My remaining concern is the explanation offered for the energy error when two amplitudes are equal and have the same sign. The model has two electrons on two sites in the singlet state $c_1\phi_1\phi_1+c_2\phi_2\phi_2$, with repulsion $U$ on a site and $V_{12}$ between sites. The map shows how far the Müller interaction energy $W^M$, computed from the one-body density matrix, lies below the exact $\langle V\rangle$. This gap is a sum of two non-negative terms. The same-sign term comes from the overlap of the two orbitals, and the variance term from the difference between their densities. Colour shows which is larger.

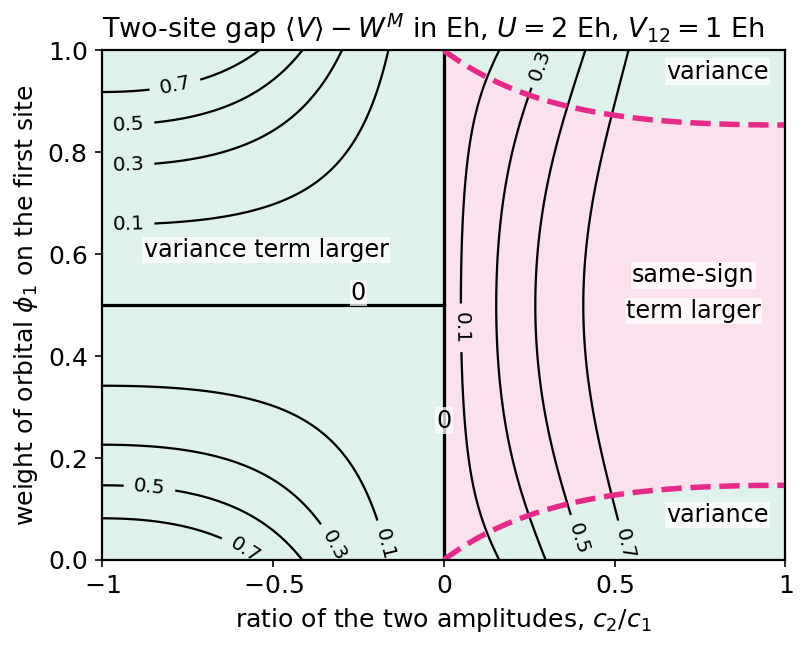

The authors conclude from the wide pink stretch of the right-hand edge that the same-sign term is the main source of error there. This doesn't follow, because every point on that edge is the same wave function.

At $c_2=c_1$ the two orbitals can be rotated into each other without changing the state. Whatever the height on the edge, the state is $(11+22)/\sqrt2$: both electrons on site 1, or both on site 2, with equal amplitude. Moving up the edge changes only the orbitals used to describe it. Yet the colour changes twice on the way, where the dashed curves arrive.

The total is indifferent to this choice. The electrons always share a site, so $\langle V\rangle=U=2$ Eh, while the density matrix gives $W^M=V_{12}=1$ Eh. The gap is therefore 1 Eh along the whole edge, and accordingly none of the drawn contours ends on it. The division is another matter:

- **Mid-height:** both orbitals are spread evenly over the sites. Their densities are identical, the variance term is zero, and the same-sign term supplies the full 1 Eh.
- **Top corner:** each orbital sits on its own site. Their product vanishes, the same-sign term is zero, and the variance term supplies the full 1 Eh.

The left-hand edge shows that equal magnitudes alone don't cause this. There $c_2=-c_1$, and contours do end on the edge: rotating the orbitals now produces a different state with a different gap. The density matrix, and with it $W^M$, is still the same at every height, so all the variation along that edge belongs to $\langle V\rangle$.

Nor is the difficulty confined to a line of zero width. At $c_2/c_1=0.9$ the orbitals are uniquely defined, and so is the colour. But the states at mid-height and at the top have an overlap of

$$\frac{(1+0.9)^2}{2\,(1+0.9^2)}=\frac{3.61}{3.62}\approx0.997,$$

and they lie in regions of different colour. A very small change in the wave function can thus reverse the diagnosis while hardly touching the error being diagnosed.

To support the conclusion, the authors would need one of the following.

1. **A stated path to the edge.** If equal amplitudes are the limit of a series of states in which the two sites remain equivalent, the orbitals are the even and odd combinations throughout. The series then runs along mid-height, and the same-sign term is the whole gap. The claim would hold for that series, with the symmetry named as the reason.

2. **Proof that the division survives rotation.** The test is whether the sum of the orbitals' self-repulsions, $J_{11}+J_{22}$, stays fixed when they are mixed. Here it doesn't: two site orbitals give $2+2=4$ Eh, two evenly spread ones $1.5+1.5=3$ Eh. The difference of 1 Eh is exactly what passes from one term to the other. For a degenerate $\pi_x,\pi_y$ pair in a linear molecule the test is passed, since any real mixture is merely a rotated copy of the same orbital.

3. **A claim about the total only.** The 1 Eh gap at equal amplitudes needs no choice of orbitals and can stand as it is.

I would accept any of the three. Without one, the colour at the right-hand edge records a choice of description, and can't be used to assign a cause.